Radio pin, baseband charge: the stress on a gate between two domains

PROBLEM

A model die carries a radio transceiver (domain A) and a digital baseband (domain B). Each domain has its own ground rail. Before the discharge both rails stand at the same positive voltage relative to a field plate, whose potential stays fixed. A radio pin is then grounded, and the charge of both domains leaves through it.

I describe the die by these data:

• Capacitance to the plate, assumed: C_A = 3 pF for the radio and C_B = 9 pF for the baseband.
• Pin current, counted positive out of the die: I(t) = I_p (t/τ) e^(1 − t/τ), with peak I_p = 5 A at t = τ = 0.2 ns.
• Link between the ground rails: antiparallel diodes in series with a bus. In either direction I assume a diode turn-on voltage V_link = 0.8 V, a diode resistance R_d = 0.5 Ω and a bus resistance R_bus = 0.6 Ω.
• Receiver at the boundary: an NMOS transistor with source and body on the radio ground. Its gate is wired to a baseband driver whose output sits at the baseband ground. The signal wire carries no current.
• Assumed gate limit for this pulse: V_max = 4 V.

The link is the one path between the domains, and I give it no inductance or capacitance.

(a) What gate voltage must I allow for?
(b) What bus resistance would keep it within the limit?
(c) What changes if a baseband pin takes the same pulse?

SOLUTION

First, what the gate sees. Let v_A and v_B be the ground-rail potentials relative to the plate. The gate follows v_B while source and body follow v_A, so the stress is V = v_B − v_A, which is the voltage across the link. The voltage between the radio ground and the pin does not enter.

Next, the currents. The plate capacitances supply

i_A = −C_A dv_A/dt,  i_B = −C_B dv_B/dt,  I = i_A + i_B.

All of i_B has to cross the link. Once the diode conducts, with R_link = R_d + R_bus,

V = V_link + R_link i_B.

I differentiate this and insert the capacitor currents:

R_link di_B/dt = (I − i_B)/C_A − i_B/C_B.

Multiplying by C_A C_B/(C_A + C_B) gives

τ_L di_B/dt = κ I − i_B,
κ = C_B/(C_A + C_B),  τ_L = R_link C_A C_B/(C_A + C_B).

The starting voltage has dropped out. At the crest of the link current di_B/dt = 0, so there i_B = κ I. The pin current at that instant cannot exceed I_p, hence

V ≤ V_link + R_link I_p C_B/(C_A + C_B).

This is the design formula. It becomes an equality when the two domain currents share one waveform, i_B = κ I, which is the limit τ_L/τ → 0.

(a) The numbers:

R_link = 0.5 Ω + 0.6 Ω = 1.10 Ω
κ = 9 pF / (3 pF + 9 pF) = 0.750
κ I_p = 0.750 × 5 A = 3.75 A
V ≤ 0.8 V + 1.10 Ω × 3.75 A = 4.925 V

I allow for 4.925 V, which is above the assumed limit of 4 V.

How far below this bound does the pulse stay? Here τ_L = 2.48 ps. The diode turns on at t_on, when the radio rail alone has lost the charge C_A V_link:

∫₀^t_on I dt = C_A V_link, so t_on = 8.52 ps.

With x = t/τ, x₀ = t_on/τ, r = τ/τ_L and i_B = 0 at x₀, the solution is i_B = κ I_p y(x), where

y(x) = r e { [x/(r−1) − 1/(r−1)²] e^(−x) − [x₀/(r−1) − 1/(r−1)²] e^((r−1)x₀ − rx) }.

Its crest puts the gate voltage 0.321 mV below the bound. For this pulse the bound therefore serves as the stress itself.

(b) Setting the bound equal to V_max gives

R_link = (V_max − V_link)/(κ I_p) = (4 V − 0.8 V)/(3.75 A) = 0.853 Ω.

With the diode unchanged, the bus may have at most 0.853 Ω − 0.5 Ω = 0.353 Ω, instead of 0.6 Ω.

(c) Now the radio charge crosses the link, in the opposite direction. A and B trade places in the derivation, and the gate voltage changes sign. Its magnitude is bounded by

V_link + R_link I_p C_A/(C_A + C_B) = 2.175 V,

which is within the limit. At equal peak pin current, the harder case is the pin on the domain with the smaller capacitance, because the larger share of the charge then has to cross the link.

Setting the bound equal to V_max, as in (b), means finding where the radio-pin line meets the limit, at R_bus = 0.353 Ω. The plot shows the bound on the gate voltage magnitude against R_bus for both pins, with C_A = 3 pF, C_B = 9 pF, I_p = 5 A, V_link = 0.8 V and R_d = 0.5 Ω held fixed. The baseband-pin line rises less steeply and stays below the limit over the whole range shown.

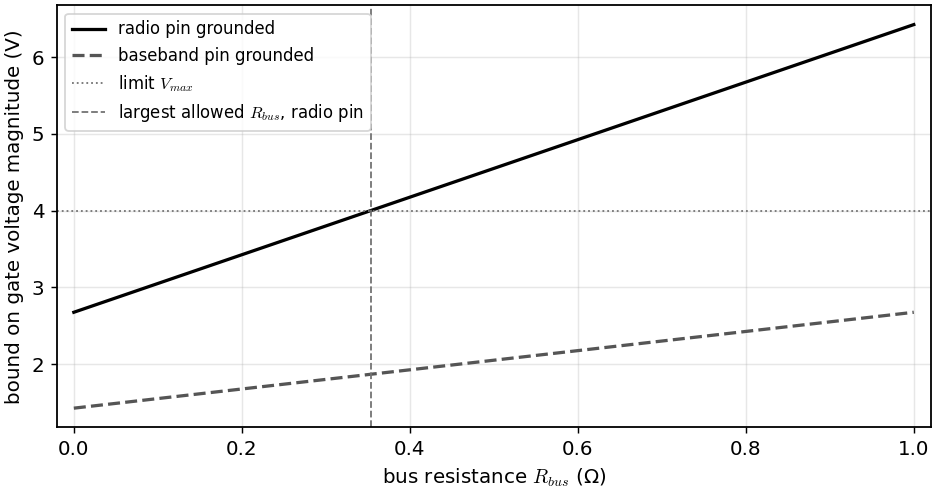

